Dear colleague,

The depolarisation ratio of a resonance Raman line is $1/3$ when one non-degenerate electronic state with a fixed transition dipole carries the resonance, and $1/8$ when a symmetry-degenerate pair of states enhances a totally symmetric vibration. When two perpendicularly polarised states respond differently to the laser, the ratio can move between $1/8$ and $3/4$ as you tune. I derive these results below, establish what such a dispersion allows you to conclude, and finish with a benzene-like model.

## 1. Premises and conventions

Your laser has photon energy $E$ and is linearly polarised along the unit vector $\mathbf u$. You collect the Stokes light in a direction perpendicular to $\mathbf u$. The analyser is set either along $\mathbf u$, giving the intensity $I_\parallel$, or along a unit vector $\mathbf v$ perpendicular to both $\mathbf u$ and the direction of observation, giving $I_\perp$. The depolarisation ratio is

$$\rho=\frac{I_\perp}{I_\parallel},$$

and by its dispersion I mean its dependence on $E$. Indices $i,j,k,l$ run over three Cartesian axes 1, 2, 3 fixed in the molecule. My premises are these.

**P1, the scattering.** The light is weak and couples through the electric dipole. The molecule passes from level 0 to level 1 of one vibration in its ground electronic state. With the analyser along $\mathbf a$, the intensity is proportional to $|\sum_{ij}a_i\alpha_{ij}u_j|^2$, where $\alpha_{ij}$ is the Raman tensor. The constant of proportionality is the same for both analyser settings.

**P2, the sample.** The molecules scatter independently. Their orientations are classical, uniformly distributed and fixed during the scattering. The sample does not alter the polarisation of the light on its way in or out.

**P3, the states.** The molecular states are Born–Oppenheimer products with real electronic wavefunctions, and the ground electronic state is non-degenerate. I take for the tensor the resonant term of the Kramers–Heisenberg–Dirac formula, summed over a chosen set of excited electronic states $e$:

$$\alpha_{ij}(E)=\sum_e\sum_n\frac{\langle 1|\mu_{e,i}|n_e\rangle\langle n_e|\mu_{e,j}|0\rangle}{E_{e,n}-E-i\Gamma}.\tag{1}$$

Here $|0\rangle$ and $|1\rangle$ are vibrational states of the ground electronic state, and $|n_e\rangle$ is a vibrational state of $e$ with energy $E_{e,n}$ above the initial level. The vector $\boldsymbol\mu_e$ is the electronic transition dipole, and $\Gamma>0$ is a half width at half maximum common to all levels. The sign of $i\Gamma$ belongs to fields varying as $\exp(-iE\tau/\hbar)$ with time $\tau$.

**P4, the Condon premise.** Each $\boldsymbol\mu_e$ is independent of the vibrational coordinate.

**P5, two perpendicular states.** The set consists of two states, with dipoles of magnitude $\mu_1$ along axis 1 and $\mu_2$ along axis 2.

## 2. The average over orientations

This step uses P1 and P2 and holds for any complex tensor. Seen from the molecule, $\mathbf u$ and $\mathbf v$ form a randomly oriented orthonormal pair. Dropping the common constant and writing the average with an overbar, we have

$$I_\parallel=\sum_{ijkl}\alpha_{ij}\alpha_{kl}^*\,\overline{u_iu_ju_ku_l},\qquad I_\perp=\sum_{ijkl}\alpha_{ij}\alpha_{kl}^*\,\overline{v_iu_jv_ku_l}.$$

A uniform distribution is unchanged by rotation, so both averages are isotropic tensors of rank four. By the theorem on isotropic Cartesian tensors, each is a linear combination of $\delta_{ij}\delta_{kl}$, $\delta_{ik}\delta_{jl}$ and $\delta_{il}\delta_{jk}$.

The first average is symmetric in all its indices, so its three coefficients are equal. Set $i=j$ and $k=l$ and sum. The average gives $(\mathbf u\cdot\mathbf u)^2=1$, while the three products give $9+3+3=15$. Hence

$$\overline{u_iu_ju_ku_l}=\tfrac1{15}\left(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right).$$

The second average is symmetric under exchange of $i$ and $k$, which leaves two coefficients:

$$\overline{v_iu_jv_ku_l}=\lambda_1\,\delta_{ik}\delta_{jl}+\lambda_2\left(\delta_{ij}\delta_{kl}+\delta_{il}\delta_{jk}\right).$$

Summing with $i=k$ and $j=l$ gives $9\lambda_1+6\lambda_2=1$, because both vectors have unit length. Summing with $i=j$ and $k=l$ gives $3\lambda_1+12\lambda_2=0$, because they are perpendicular. The solution is $\lambda_1=4/30$ and $\lambda_2=-1/30$.

The three products of Kronecker symbols contract the tensor into three real invariants,

$$T=\Big|\sum_i\alpha_{ii}\Big|^2,\qquad N=\sum_{ij}|\alpha_{ij}|^2,\qquad M=\sum_{ij}\alpha_{ij}\alpha_{ji}^*.$$

In terms of them,

$$I_\parallel=\frac{T+N+M}{15},\qquad I_\perp=\frac{4N-T-M}{30},\qquad \rho=\frac{4N-T-M}{2(T+N+M)}.\tag{2}$$

Multiplying the whole tensor by a non-zero complex number multiplies $T$, $N$ and $M$ by the same factor and leaves $\rho$ unchanged. A resonance that enhances all elements alike therefore changes your signal without changing the ratio. Dispersion requires the elements to change relative to one another.

## 3. The tensor of one state and of two

Under P4 the dipoles come out of the vibrational matrix elements in (1), so that

$$\alpha_{ij}=\sum_e\mu_{e,i}\,\mu_{e,j}\,f_e(E),\qquad f_e(E)=\sum_n\frac{\langle1|n_e\rangle\langle n_e|0\rangle}{E_{e,n}-E-i\Gamma}.\tag{3}$$

Each state contributes a fixed real tensor multiplied by one complex function of the laser energy.

For a single state, choose axis 1 along its dipole. The tensor then has the one element $\alpha_{11}$, and $T=N=M=|\alpha_{11}|^2$. Equation (2) gives $I_\parallel=|\alpha_{11}|^2/5$ and $I_\perp=|\alpha_{11}|^2/15$, so

$$\rho=\tfrac13\qquad\text{(one state)}.\tag{4}$$

The function $f_e$ has cancelled. The result holds at every laser energy where the line has intensity, whatever the shape of the excited potential and however many of its vibrational levels contribute.

For the two states of P5, equation (3) gives a diagonal tensor with the elements

$$x\equiv\alpha_{11}=\mu_1^2f_1(E),\qquad y\equiv\alpha_{22}=\mu_2^2f_2(E),\qquad\alpha_{33}=0.$$

Its invariants are

$$N=M=|x|^2+|y|^2,\qquad T=|x|^2+|y|^2+2\,\mathrm{Re}\,xy^*.$$

Inserting them in (2), we find

$$I_\parallel=\frac{3|x|^2+3|y|^2+2\,\mathrm{Re}\,xy^*}{15},\qquad I_\perp=\frac{|x|^2+|y|^2-\mathrm{Re}\,xy^*}{15},$$

and therefore

$$\boxed{\rho=\frac{|x|^2+|y|^2-\mathrm{Re}\,xy^*}{3|x|^2+3|y|^2+2\,\mathrm{Re}\,xy^*}}\tag{5}$$

The term $\mathrm{Re}\,xy^*$ is the interference of the two paths from the initial to the final level, one through each excited state. It enters the two intensities with opposite signs. When it is positive, it strengthens the parallel signal and weakens the perpendicular one.

## 4. The three special values and the bounds

To find the range of (5), I express it through the sum and the difference of the two elements. Expanding the squares shows that

$$|x|^2+|y|^2=\tfrac12\left(|x+y|^2+|x-y|^2\right),\qquad \mathrm{Re}\,xy^*=\tfrac14\left(|x+y|^2-|x-y|^2\right).$$

The numerator of (5) becomes $\tfrac14|x+y|^2+\tfrac34|x-y|^2$, and its denominator becomes $2|x+y|^2+|x-y|^2$. The ratio thus depends on one non-negative number:

$$\rho=\frac{1+3w}{8+4w},\qquad w=\left|\frac{x-y}{x+y}\right|^2.\tag{6}$$

The derivative $d\rho/dw=20/(8+4w)^2$ is positive, so $\rho$ rises monotonically as $w$ goes from zero to infinity. Three cases follow.

- For $x=y$ we have $w=0$ and $\rho=1/8$, the lower bound.
- For $\mathrm{Re}\,xy^*=0$ we have $w=1$ and $\rho=1/3$. This includes the single state, $y=0$, in agreement with (4).
- For $x=-y$ the trace vanishes, $w$ is infinite and $\rho=3/4$, the upper bound.

Because the relation is monotonic, you can invert a reading:

$$w=\frac{8\rho-1}{3-4\rho}.\tag{7}$$

Let $r=|y/x|$, and let $\varphi$ be the phase difference of the two elements, taken between $0$ and $\pi$. Then

$$w=\frac{1+r^2-2r\cos\varphi}{1+r^2+2r\cos\varphi}.\tag{8}$$

With both elements non-zero, $\rho$ lies below $1/3$ for $\varphi<\pi/2$ and above it for $\varphi>\pi/2$. Two states in phase quadrature give $1/3$ whatever their relative strength. A reading of $1/3$ at one laser energy therefore does not establish a single state.

## 5. Why a degenerate pair gives 1/8

Take a planar molecule of symmetry $D_{6h}$ with a totally symmetric singlet ground state, and put axis 3 along the sixfold axis. Let the excited states be the two real partners of a ${}^1E_{1u}$ level, which transform like the coordinates along axes 1 and 2. Let the vibration be totally symmetric, so that the molecule keeps its symmetry at every value of the vibrational coordinate.

Reflection in the molecular plane leaves the ground state and both partners unchanged but reverses the dipole component along axis 3. That component of both transition dipoles is therefore zero.

The remaining components form a $2\times2$ matrix, with one index for the partner and one for the in-plane direction. Both indices transform in the same way, and the matrix is invariant under the symmetry operations, so it commutes with their $2\times2$ matrices. Commuting with the reflection that reverses axis 2 makes it diagonal. Commuting with the rotation through $\pi/3$ then makes its diagonal elements equal. The dipoles are thus perpendicular and of equal magnitude $\mu$, which establishes P5 for this pair.

The same argument applies to the $2\times2$ matrix of the electronic Hamiltonian within the pair, at each value of the vibrational coordinate. The partners consequently have the same potential curve, the same vibrational levels and the same overlaps in (3). Hence $f_1=f_2$ and $x=y$, and

$$\rho=\tfrac18\qquad\text{(degenerate pair, totally symmetric mode)}\tag{9}$$

at every laser energy. Adding the intensities of the two partners as if they were separate scatterers would omit $\mathrm{Re}\,xy^*$ from (5) and give $1/3$. The whole reduction to $1/8$ comes from their interference.

## 6. The amplitude of a displaced oscillator

To follow $\rho$ through a band we need the functions $f_e$, and I add a premise for that purpose.

**P6, the potentials.** The vibration is harmonic, with the same quantum $\varepsilon$ in all electronic states. With ladder operators $b$ and $b^\dagger$, its Hamiltonian is $\varepsilon b^\dagger b$ in the ground state and $E_e+\varepsilon(b^\dagger-g)(b-g)$ in state $e$. Here $E_e$ is the 0–0 energy, $g$ is a real dimensionless displacement, and $S=g^2$ is the Huang–Rhys factor.

The shifted operators $b-g$ and $b^\dagger-g$ have the same commutator as $b$ and $b^\dagger$. They are therefore the ladder operators of the states $|n_e\rangle$, and $E_{e,n}=E_e+n\varepsilon$.

Write $c_n=\langle0|n_e\rangle$, and take $c_0$ real. Since $\langle0|b^\dagger=0$, projecting the relation $(b^\dagger-g)|(n-1)_e\rangle=\sqrt n\,|n_e\rangle$ on $\langle0|$ gives

$$\sqrt n\,c_n=-g\,c_{n-1}.$$

This recursion, together with the completeness condition $\sum_nc_n^2=1$, fixes the Franck–Condon factors:

$$p_n\equiv c_n^2=\exp(-S)\,\frac{S^n}{n!}.$$

For the other overlap, use $\langle1|=\langle0|b$ and write $b=g+(b-g)$. This gives $\langle1|n_e\rangle=g\,c_n+\sqrt n\,c_{n-1}$. Multiplying by $c_n$ and using the recursion once more, we obtain

$$\langle1|n_e\rangle\langle n_e|0\rangle=g\,(p_n-p_{n-1}),\qquad p_{-1}=0.$$

Define the complex detuning $D_e=E_e-E-i\Gamma$ and insert these products in (3). Shifting the index by one in the terms with $p_{n-1}$ gives

$$f_e=g\sum_{n=0}^\infty p_n\left[\frac1{D_e+n\varepsilon}-\frac1{D_e+(n+1)\varepsilon}\right],$$

and combining the two fractions gives

$$f_e=g\,\varepsilon\sum_{n=0}^\infty\frac{p_n}{(D_e+n\varepsilon)\,[D_e+(n+1)\varepsilon]}.\tag{10}$$

The amplitude is odd in $g$. Two perpendicular states with equal 0–0 energies and equal dipole magnitudes but opposite displacements therefore have $x=-y$, and they give $\rho=3/4$ at every laser energy.

## 7. The dispersion of a split pair

Return to the pair of section 5, whose partners have the same $\mu$ and the same $g$, and lift its degeneracy.

**P7, the splitting.** A static perturbation, fixed in the molecular frame, acts within the pair as a real symmetric matrix independent of the vibrational coordinate. It changes nothing else.

Such a matrix is diagonalised by a rotation of the two partners. That rotation turns both dipoles together, leaving them perpendicular and equal in magnitude, so P5 holds with the axes turned accordingly. I write the two 0–0 energies as

$$E_1=E_0-\tfrac12\Delta,\qquad E_2=E_0+\tfrac12\Delta,$$

with $\Delta>0$. Equations (5) and (10) now determine $\rho(E)$ for any non-zero displacement.

A closed form follows in the limit $S\to0$. The prefactor $g$ cancels from $\rho$, while $p_0\to1$ and the other $p_n$ vanish. Introduce

$$t=E-E_0-\tfrac12\varepsilon,\qquad z=-t-i\Gamma,$$

so that $t$ is the laser detuning from the point midway between the 0–0 and 0–1 resonances of the unsplit pair. Then $D_1=z-\tfrac12\Delta-\tfrac12\varepsilon$ and $D_2=z+\tfrac12\Delta-\tfrac12\varepsilon$, and the first term of (10) gives

$$x=\frac{\mu^2g\,\varepsilon}{(z-\Delta/2)^2-\varepsilon^2/4},\qquad y=\frac{\mu^2g\,\varepsilon}{(z+\Delta/2)^2-\varepsilon^2/4}.$$

The second denominator minus the first is $2z\Delta$. Their sum is $2(z^2+K)$, where $K=(\Delta^2-\varepsilon^2)/4$. Therefore

$$\frac{x-y}{x+y}=\frac{z\,\Delta}{z^2+K}.$$

Put $U=|z|^2=t^2+\Gamma^2$. Since $z^2=t^2-\Gamma^2+2it\Gamma$, the squared modulus of the denominator is $(t^2-\Gamma^2+K)^2+4t^2\Gamma^2$, which rearranges to $(U+K)^2-4K\Gamma^2$. Thus

$$w=\frac{\Delta^2\,U}{(U+K)^2-4K\Gamma^2}\qquad(S\to0).\tag{11}$$

With (6), this is the dispersion curve. It is even in $t$, and its wings, its maxima and its approach to the upper bound can all be read from it.

**The wings.** Equation (6) can be written as $\rho-1/8=5w/[8(2+w)]$. For large $|t|$, equation (11) gives $w\simeq\Delta^2/t^2$, so the leading departure from the degenerate value is

$$\rho-\tfrac18\simeq\frac{5\Delta^2}{16\,t^2}.$$

A split pair therefore approaches the ratio of a degenerate one as you tune away from it.

**The maxima.** With $C=K(K-4\Gamma^2)$, equation (11) becomes

$$\frac{\Delta^2}{w}=\frac{U^2+2UK+C}{U},\qquad U\ge\Gamma^2.$$

The ratio $\rho$ is largest where this expression is smallest, and its derivative with respect to $U$ is $1-C/U^2$. If $C\le\Gamma^4$, the derivative is nowhere negative, and $\rho$ has a single maximum at $t=0$. If $C>\Gamma^4$, the minimum lies at $U=\sqrt C$, and $\rho$ has two equal maxima, with

$$t=\pm\sqrt{\sqrt C-\Gamma^2},\qquad w_{\max}=\frac{\Delta^2}{2(\sqrt C+K)}.\tag{12}$$

**The upper bound.** The value $3/4$ requires $x+y=0$, that is, $z^2+K=0$. The imaginary part of this condition forces $t=0$, and the real part then gives $K=\Gamma^2$, or

$$\Delta=\sqrt{\varepsilon^2+4\Gamma^2}.\tag{13}$$

At this splitting and this laser energy, the denominators of $x$ and $y$ are $+i\Gamma\Delta$ and $-i\Gamma\Delta$. The resonance phases alone then make the tensor traceless, although both states are displaced in the same direction. A reading of $3/4$ at one laser energy consequently does not show that the vibration lacks total symmetry.

## 8. What a dispersion proves

Keep P1–P4 and allow any number of excited states. If all their dipoles are parallel, equation (3) is one fixed tensor multiplied by the sum $\sum_e\mu_e^2f_e(E)$. The argument leading to (4) then gives $\rho=1/3$ at every energy. The contrapositive is the conclusion you can use:

**Under P1–P4, any dispersion of $\rho$ shows that at least two excited electronic states contribute, with transition dipoles that are not parallel.**

The converse is false. Parallel states give a constant $1/3$, and the degenerate pair of section 5 gives a constant $1/8$, although more than one state contributes in both cases.

Nor does a dispersion by itself prove that a pair is split. Leave the pair degenerate and add a third state polarised along axis 3, with $\alpha_{33}=\eta x$ and $\eta$ complex. Now $T=|x|^2|2+\eta|^2$ and $N=M=|x|^2(2+|\eta|^2)$, so (2) gives

$$\rho=\frac{|1-\eta|^2}{8+3|\eta|^2+4\,\mathrm{Re}\,\eta}.$$

This can vary with $E$ through $\eta$. For real $\eta$ with $0<\eta\le1$ it lies below $1/8$. Since (6) forbids such values, a reading below $1/8$ excludes the two-state tensor of P5.

The Condon premise is needed for the conclusion, as a single state shows when P4 is dropped. Let that state be undisplaced, $g=0$, with detuning $D=E_e-E-i\Gamma$. Give its dipole the constant component $\mu$ along axis 1 and the component $\mu'(b+b^\dagger)$ along axis 2. In (1) the first component conserves the vibrational quantum number and the second changes it by one. The passage from level 0 to level 1 therefore needs each component once, and the non-zero elements are

$$\alpha_{21}=\frac{\mu\mu'}{D},\qquad\alpha_{12}=\frac{\mu\mu'}{D+\varepsilon}.$$

Multiplication by the common factor $D(D+\varepsilon)/\mu\mu'$ turns them into $D+\varepsilon$ and $D$ without changing $\rho$. The invariants are then $T=0$, $N=2|D+\varepsilon/2|^2+\varepsilon^2/2$ and $M=2|D+\varepsilon/2|^2-\varepsilon^2/2$, and (2) gives

$$\rho=\frac34+\frac{5\varepsilon^2}{16\,|D+\varepsilon/2|^2}.$$

This ratio disperses with one excited state in the sum. You can distinguish the example from any Condon tensor by its size. The tensor (3) is symmetric, so $M=N$ and $\rho=\tfrac12(3N-T)/(2N+T)$, which cannot exceed $3/4$ because $T\ge0$.

## 9. A benzene-like illustration

Take a model ring of symmetry $D_{6h}$, patterned on benzene, whose one vibration is the totally symmetric breathing mode and whose excited states are a ${}^1E_{1u}$ pair. It obeys P1–P7. I quote energies as wavenumbers, that is, divided by $hc$. All the following parameters are assumed, so the results belong to the model and are not data on benzene:

- the vibrational quantum $\varepsilon$ is 1000 cm⁻¹;
- the mean 0–0 energy $E_0$ is 55000 cm⁻¹;
- the half width $\Gamma$ is 500 cm⁻¹;
- the Huang–Rhys factor $S$ is 0.5;
- the splitting $\Delta$, when the perturbation is present, is 400 cm⁻¹.

Without the perturbation, (9) gives $\rho=1/8$ across the whole band. If one partner scattered alone, (4) would give $1/3$ across the whole band. For the split pair I evaluate (10) for each partner and insert the results in (5).

I express $x$ and $y$ in units of $\mu^2g/\varepsilon$, which cancel from $\rho$, and carry the sum through $n=10$. Each denominator in (10) has modulus at least $\Gamma^2$, and the omitted $p_n$ add up to at most $S^{11}/11!$. The remainder in these units is therefore at most $(\varepsilon/\Gamma)^2S^{11}/11!$, which is 4.9 × 10⁻¹¹.

With the laser at $E_0$, the element $x$ has real part -0.833 and imaginary part 0.838. The element $y$ has real part 0.082 and imaginary part 0.930. Then $|x|^2+|y|^2$ is 2.270 and $\mathrm{Re}\,xy^*$ is 0.711, and (5) gives a ratio of 0.189. The table repeats this calculation across the band. Its last column comes from the closed form (11), with the same $\varepsilon$, $\Gamma$ and $\Delta$.

| Laser (cm⁻¹) | $r$ | $\varphi$ (degrees) | $\rho$, from (5) and (10) | $\rho$ for $S\to0$ |
|---|---|---|---|---|
| 53000 | 0.744 | 3.6 | 0.132 | 0.133 |
| 54500 | 0.564 | 26.6 | 0.164 | 0.170 |
| 55000 | 0.790 | 49.9 | 0.189 | 0.200 |
| 55500 | 1.134 | 39.3 | 0.163 | 0.179 |
| 56000 | 1.470 | 31.0 | 0.158 | 0.200 |
| 56500 | 1.104 | 8.7 | 0.128 | 0.170 |
| 58000 | 1.148 | 15.5 | 0.132 | 0.133 |

In the limit $S\to0$ these parameters satisfy $C>\Gamma^4$. By (12), the curve then has two maxima of height 0.200, lying 504 cm⁻¹ on either side of 55500 cm⁻¹. The assumed splitting is smaller than the 1414 cm⁻¹ that (13) requires for a ratio of $3/4$.

At the assumed finite $S$, the higher vibrational levels remove the symmetry about $t=0$: the rows at 55000 and 56000 cm⁻¹ agree in the last column but differ in the one before it. All the tabulated ratios lie between $1/8$ and $1/3$, as section 4 requires for phase differences below $\pi/2$.

The depolarisation ratio $\rho$ of the split pair is plotted against the laser energy for $S$ = 0.5, from (5) and (10), and for $S\to0$, from (6) and (11), with $\varepsilon$ = 1000 cm⁻¹, $E_0$ = 55000 cm⁻¹, $\Gamma$ = 500 cm⁻¹ and $\Delta$ = 400 cm⁻¹. The limiting curve has two equal maxima, whereas the curve at finite $S$ is asymmetric and highest near $E_0$. In both wings the curves approach the value $1/8$ of the degenerate pair.

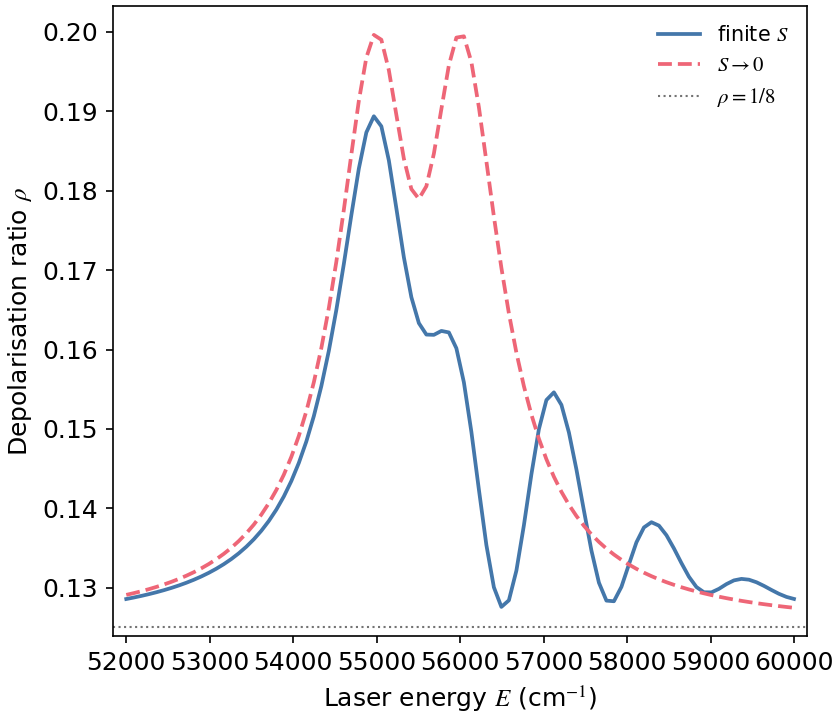

The largest tabulated ratio at finite $S$ occurs with the laser at $E_0$. Keeping $r$ at its value there and setting $\varphi=0$ in (8) would give a ratio of 0.129, whose rise above $1/8$ is less than a tenth of the actual rise. In this model, then, a splitting smaller than the half width $\Gamma$ raises $\rho$ from $1/8$ to 0.189, and it does so mainly through the phase difference of 49.9 degrees between the two scattering paths.

With best regards